Lecturer: We use atomic units and K real, linearly independent basis functions χ_μ, so their overlap matrix S is symmetric and positive definite. There are 2n electrons in n doubly occupied real orbitals, with 0 < n < K. The columns of the real K × K matrix C hold K orthonormal orbitals, CᵀSC = 1; the transpose Cᵀ is here also the adjoint. The first n orbitals are occupied (index i), the others are virtual (index a), and p, q run over both sets. If Θ is the diagonal matrix with n ones followed by K − n zeros, the density matrix is

P = 2CΘCᵀ.  (1)

The core Hamiltonian h is the symmetric matrix of the one-electron energy. The repulsion integral (μν|λσ) has χ_μχ_ν for electron 1 and χ_λχ_σ for electron 2. It is unchanged by μ ↔ ν, by λ ↔ σ and by exchange of the two pairs. At fixed nuclei the Slater–Condon rules give the electronic energy of the closed-shell determinant:

E = tr(Ph) + ½ tr(P G(P)),
G(P)_μν = Σ_λσ P_λσ [(μν|λσ) − ½(μλ|νσ)].  (2)

We define the symmetric Fock matrix F = h + G(P) and the commutator R = FPS − SPF.

Problem 1. Show that PSP = 2P and tr(PS) = 2n, and that every real symmetric P with these properties has the form (1).

Solution.

Student: A projector equals its square, yet (1) does not give P² = P. In what sense is P idempotent?

Lecturer: In the metric S, and apart from the occupation number 2. Since CᵀSC = 1 and Θ² = Θ,

PSP = 4CΘ(CᵀSC)ΘCᵀ = 2P,  tr(PS) = 2 tr Θ = 2n.  (3)

Thus ½PS equals its square. We call a real symmetric P that obeys (3) idempotent. Orthonormality also makes C invertible, with

(Cᵀ)⁻¹ = SC,  CCᵀ = S⁻¹.  (4)

Student: You started from orbitals. Suppose I hand you a matrix that obeys (3), and no orbitals.

Lecturer: Then form ρ = ½S^(1/2)PS^(1/2) with the positive square root of S. It is symmetric, and (3) gives ρ² = ρ and tr ρ = n. Its eigenvalues are therefore n ones and K − n zeros, so ρ = VΘVᵀ with an orthogonal V. The matrix C = S^(−1/2)V satisfies CᵀSC = 1 and reproduces your P through (1).

Problem 2. Let f = CᵀFC. For idempotent P, show that R = 0 if and only if all occupied–virtual elements f_ai vanish.

Solution.

Lecturer: Insert (1) and transform R to the orbital basis. The first term gives CᵀFPSC = 2(CᵀFC)Θ(CᵀSC) = 2fΘ, and the second is its transpose, 2Θf. Hence

CᵀRC = 2(fΘ − Θf).  (5)

The element pq is 2f_pq(Θ_qq − Θ_pp). It is zero when both orbitals are occupied or both are virtual, and the remaining elements are

(CᵀRC)_ai = 2f_ai,  (CᵀRC)_ia = −2f_ai.  (6)

Because C is invertible, R vanishes if and only if CᵀRC does, which proves the claim.

Student: But P does not fix C. I can mix the occupied orbitals among themselves, or the virtual ones, and the numbers f_ai change. How can they measure a property of P?

Lecturer: Their sum of squares does not change. Add the squares of all elements of CᵀRC and use CCᵀ = S⁻¹:

r² ≡ tr(RᵀS⁻¹RS⁻¹) = 8 Σ_ai f_ai².  (7)

The trace contains no orbitals. Its non-negative root r, the residual, is fixed by P and vanishes if and only if R does.

Problem 3. Rotate the orbitals by C → C exp(κ), with κ real and antisymmetric. Find ∂E/∂κ_ai at κ = 0 and relate it to R.

Solution.

Lecturer: Two orthonormal sets of orbitals differ by an orthogonal matrix, and every orthogonal matrix near 1 has the form exp(κ). We call E stationary when its first-order change vanishes for every such κ. In our convention the occupied orbital i acquires κ_ai times the virtual orbital a. The density becomes 2C exp(κ) Θ exp(−κ) Cᵀ, so its change is

Δ = 2C(κΘ − Θκ)Cᵀ + O(κ²).

The bracket has the element κ_ai at position ai and −κ_ia = κ_ai at position ia. Its occupied–occupied and virtual–virtual blocks vanish. The first-order change of E is tr(FΔ).

Student: That treats F as a constant. F depends on P, so a term must be missing.

Lecturer: Expand (2), using that G is linear in its argument:

E(P + Δ) − E(P) = tr(Δh) + ½ tr(Δ G(P)) + ½ tr(P G(Δ)) + ½ tr(Δ G(Δ)).

The third term is the one you miss. It equals the second: exchange the two pairs in the Coulomb integral, and exchange the indices within each pair in the exchange integral. The two halves add up to tr(Δ G(P)), which completes F:

E(P + Δ) − E(P) = tr(FΔ) + ½ tr(Δ G(Δ)).  (8)

The last term is of second order in κ. The first-order change is 2 tr[f(κΘ − Θκ)] = 4 Σ_ai κ_ai f_ai, and therefore

∂E/∂κ_ai = 4f_ai = 2(CᵀRC)_ai at κ = 0.  (9)

Student: Double occupation explains a factor 2. Why 4? And with exp(−κ) I would get the other sign.

Lecturer: The second factor 2 arises because both positions ai and ia contribute. Your convention does reverse the sign and keeps the magnitude 4|f_ai|. By (7) the gradient has the length √2 r in either convention. Together, (6) and (9) give the result for idempotent P:

FPS − SPF = 0  ⇔  all f_ai = 0  ⇔  E is stationary.  (10)

Problem 4. Derive the Roothaan equations from R = 0. Then decide whether R = 0 implies a minimum, whether idempotency can be dropped, and whether FP − PF could replace R.

Solution.

Student: The Roothaan equations FC = SCε have a diagonal ε. Your condition leaves two whole blocks of f undetermined, so it looks weaker.

Lecturer: Diagonalise each of those symmetric blocks by an orthogonal transformation within it. This commutes with Θ, so P and F are unchanged, and now CᵀFC = ε is diagonal. Multiplication by (Cᵀ)⁻¹ = SC gives FC = SCε. Conversely, FC = SCε gives f = ε and hence R = 0. Both conditions select the same densities.

Student: Then a vanishing commutator identifies the lowest energy.

Lecturer: It does not. Take K = 2, n = 1 and G = 0, and let h have orthonormal eigenvectors c₁, c₂ with eigenvalues e₁ < e₂. Occupy c₁ cos θ + c₂ sin θ, leaving −c₁ sin θ + c₂ cos θ virtual. Then

E = 2e₁ cos²θ + 2e₂ sin²θ,  f₂₁ = (e₂ − e₁) sin θ cos θ.

Here dE/dθ = 4f₂₁, as (9) requires. The commutator vanishes at the minimum θ = 0, but also at the maximum θ = π/2.

Student: At least I could skip the idempotency check, provided the electron count is right.

Lecturer: Replace 2Θ in (1) by a diagonal matrix of arbitrary occupations w_p. The steps leading to (5) now give

(CᵀRC)_pq = f_pq(w_q − w_p).

Choose every w_p = 2n/K. Then P = (2n/K)S⁻¹ has the right electron count and gives R = 0 whatever F is. Yet it belongs to no closed-shell determinant, since its occupations are neither 0 nor 2.

Student: And why keep S, when an ordinary commutator would read FP − PF?

Lecturer: Take K = 2, n = 1, G = 0, normalised functions with overlap s ≠ 0, and h = ηS with η ≠ 0. Every idempotent P has E = 2η and is stationary, and indeed R = η(SPS − SPS) = 0. But for the idempotent P = diag(2, 0), the lower left element of FP − PF is 2ηs. That test would reject a stationary density.

Problem 5. The core-Hamiltonian start P₀ occupies the n lowest solutions of hC = SCe, with e diagonal and a gap above the n-th eigenvalue. Find R for this start, and construct a step that lowers E whenever R ≠ 0.

Solution.

Student: P₀ comes from a diagonalisation, so by Problem 4 its commutator should vanish already.

Lecturer: Its commutator with the diagonalised matrix vanishes. Since CᵀhC is diagonal, (5) with h in place of F gives hP₀S − SP₀h = 0. The gradient (9), however, contains the Fock matrix built from P₀ itself. What remains is

R₀ = G(P₀)P₀S − SP₀G(P₀),  f_ai = (CᵀG(P₀)C)_ai.  (11)

The whole initial gradient comes from the electron repulsion. To go downhill from any idempotent P, choose

κ = −τCᵀRC,  τ > 0.

This matrix is antisymmetric, with κ_ai = −2τf_ai. By (9) and (7) the first-order energy change is −8τ Σ_ai f_ai² = −τr², so a sufficiently small τ lowers E.

Student: If I multiply C by 1 + κ, I lose orthonormality, and with it the premise of (10).

Lecturer: Use instead the Cayley transformation

C → CU,  U = (1 − ½κ)⁻¹(1 + ½κ).  (12)

The inverse exists because a real antisymmetric matrix has no nonzero real eigenvalue. Transposition interchanges the commuting matrices 1 − ½κ and 1 + ½κ, so UᵀU = 1. The new density is idempotent, and U = 1 + κ + O(κ²) keeps the first-order change −τr².

Problem 6. Test the core-Hamiltonian start for the following model of H₂O. All its parameters are assumed, so the results are the model's. Energies are in hartree.

There are eight valence electrons in six normalised functions: mutually orthogonal 2s, 2p_x, 2p_y and 2p_z on oxygen, and 1s on each hydrogen. The oxygen 1s pair counts as part of the core. The bonds point along (0, ±0.8, 0.6), enclosing 106°. The 2s–H overlap is 0.45 and the H–H overlap is 0.25. A 2p–H overlap is 0.4 times the component of the bond direction along the axis of the 2p function.

The diagonal elements of h are −6.3 for 2s, −5.5 for 2p and −3.7 for hydrogen. The others are h_μν = S_μν[½(h_μμ + h_νν) − b], with b = 0.5.

For each atom A, let Π_A be diagonal, with ones for the functions on A and zeros elsewhere. The repulsion integrals are defined by

(μν|λσ) = Σ_AB γ_AB (Q_A)_μν (Q_B)_λσ,  Q_A = ½(Π_A S + SΠ_A).

The symmetric array γ_AB is assumed to be 0.8 on oxygen, 0.6 on each hydrogen, 0.45 between oxygen and hydrogen, and 0.35 between the hydrogens.

Solution.

Student: These integrals were not calculated from the Coulomb operator. Why should (10) apply to them?

Lecturer: The proof used a positive definite S, a symmetric h and the three index symmetries of the integrals. The smallest eigenvalue of this S is 0.393, which is positive, and the index symmetries hold because Q_A and γ are symmetric. Equation (2) becomes

G(P) = Σ_AB γ_AB [Q_A tr(PQ_B) − ½Q_A PQ_B].

Label an orbital a₁ if it is even under both reflections x → −x and y → −y, b₁ if it is odd under the first alone, and b₂ if it is odd under the second alone. Solving hC = SCe gives these eigenvalues:

Orbital 1, a₁, occupied: -6.410
Orbital 2, b₂, occupied: -5.525
Orbital 3, a₁, occupied: -5.509
Orbital 4, b₁, occupied: -5.500
Orbital 5, b₂, virtual: -3.070
Orbital 6, a₁, virtual: -3.039

We fix the signs of the a₁ and b₂ orbitals by a positive coefficient on the hydrogen at positive y. The start has E = -22.6367 and r = 2.08, so it is not stationary.

Student: It already has the symmetry of the molecule. Should that not remove the gradient?

Lecturer: It removes five of the eight components. A reflection acts on the coefficients as a symmetric signed permutation matrix T that leaves S, h and the integrals unchanged. Each orbital obeys Tc = ±c, so TP₀T = P₀ and TFT = F. For two orbitals of opposite parity this gives f_ai = −f_ai = 0. The pairs (a, i) = (6, 1), (6, 3) and (5, 2) survive.

Student: I want their slopes from the energy itself, without relying on (9).

Lecturer: Rotate one pair at a time by κ_ai = ±δ, with δ = 0.0001, evaluate (2), and form D = [E(δ) − E(−δ)]/(2δ):

(6, 1): f_ai = 0.4355, 2(CᵀRC)_ai = 1.7421, D = 1.7421
(6, 3): f_ai = 0.3022, 2(CᵀRC)_ai = 1.2088, D = 1.2088
(5, 2): f_ai = 0.5100, 2(CᵀRC)_ai = 2.0401, D = 2.0401

The quotients reproduce 4f_ai in sign and size. The vector they form has the length 2.94, which is √2 r.

Problem 7. Apply ten steps (12) to this H₂O start, with an assumed τ = 0.4 per hartree, and bound the remaining energy gradient.

Solution.

Lecturer: At each step we rebuild P, F and R from the current orbitals and then rotate:

Step 0: E = -22.636658, r = 2.08
Step 1: E = -24.057025, r = 1.08
Step 2: E = -24.302997, r = 0.393
Step 4: E = -24.337920, r = 0.0595
Step 7: E = -24.339010, r = 0.00894
Step 10: E = -24.339045, r = 0.00180

The energy falls from each row to the next, and the last residual is less than one hundredth of the first.

The plot below shows the energy after a single step (12) from the core-Hamiltonian start as τ varies, with all parameters of the model held fixed. The curve leaves the start along the first-order line E(P₀) − τr², with r = 2.08, but bends away from it and rises again when the step is too long. Our choice τ = 0.4 per hartree gains 1.42 hartree in this first step, out of the 1.70 hartree gained in all ten.

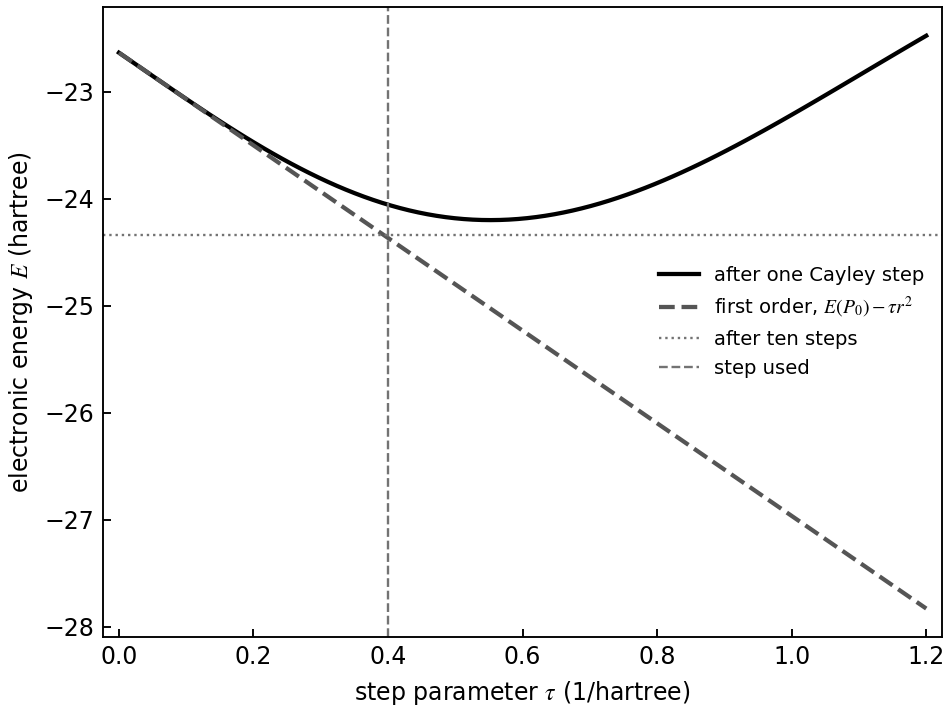

Student: You never diagonalised F, and the last r is not zero. What has been established about the final density?

Lecturer: It is idempotent, because every U was orthogonal. Equations (7) and (9) therefore apply to it without any diagonalisation: the gradient has the length √2 r. By the Cauchy–Schwarz inequality, no real rotation with Σ_ai κ_ai² = 1 has an energy slope larger than this in magnitude. For the H₂O model, FPS − SPF thus shows that the steepest slope has dropped from 2.94 hartree per radian at the core-Hamiltonian start to 0.00255 hartree per radian after ten steps.